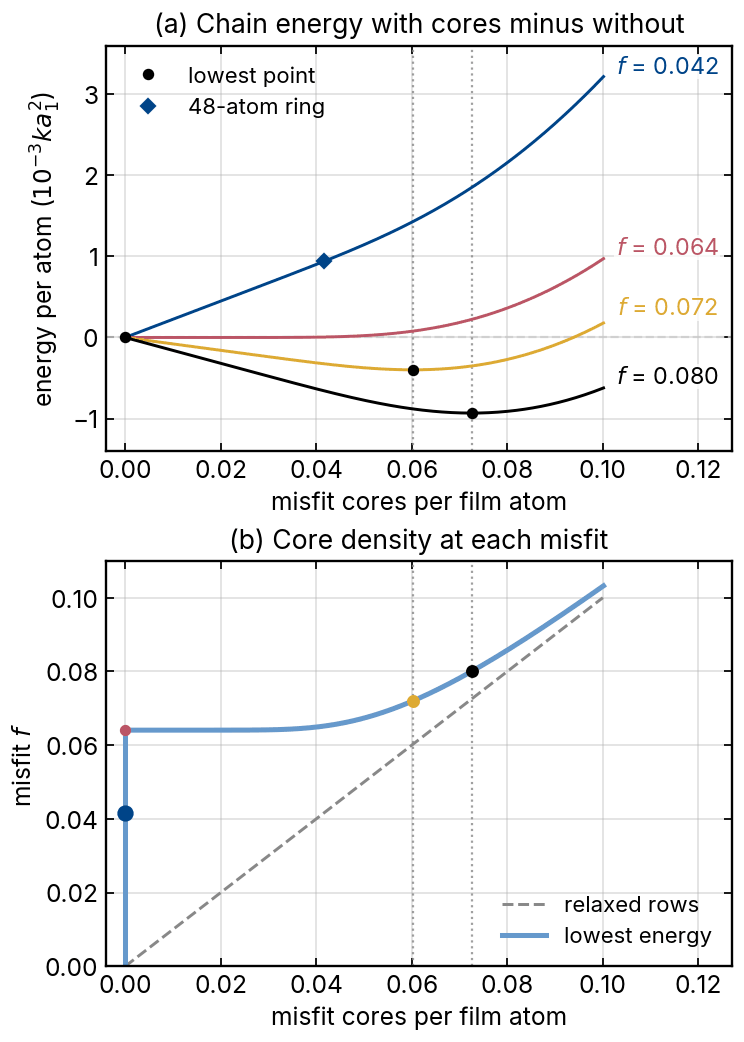

**Need.** A strained atomic row is to serve as a template with a regular array of misfit cores, the narrow regions where the row skips one substrate well. The target is one core per 20 film atoms, and anything from 0.04 to 0.06 cores per atom is acceptable. The array must be the row's lowest-energy state. Which misfit $f$, the fractional excess of the film's natural spacing over the substrate repeat $a_1$, should be chosen?

**Model.** Atoms joined by springs of constant $k$ lie over a sinusoidal substrate, treated in the continuum limit. Its wells are $0.0051\,ka_1^2$ deep from crest to bottom.

**Why cores exist.** In panel (a), the initial slope of each curve is the net price of one isolated core. On the yellow curve, the energy at 0.02 cores per atom is about $-0.16\times10^{-3}\,ka_1^2$, so each core gains $0.008\,ka_1^2$. This gain is the distance of $f = 0.072$ above the misfit at which the initial slope vanishes. Find that misfit as the height of the plateau in (b); below it, every core costs energy.

**Why their number settles.** Follow the red curve, where an isolated core costs nothing. It stays flat until the cores are about 25 atoms apart, then rises because they repel. Just above the threshold, a small gain therefore brings in many cores, and repulsion sets their spacing.

**Choice.** On the solid curve in (b), the accepted densities correspond to $f \approx 0.065$ to $0.072$. For wells of this depth, take **$f = 0.068$, with a margin of $-0.003$ and $+0.004$**. The dashed line, for rows that keep their natural spacings, would put the window at 0.04 to 0.06. That whole range lies under the plateau, where the lowest-energy state has no cores.

**What uses up the margin.** The threshold grows as the square root of the well depth. Wells 10 % deeper than $0.0051\,ka_1^2$ raise it by about 5 %, or 0.003, which is the entire lower margin. The well depth must therefore be known to better than 10 % before the misfit is fixed.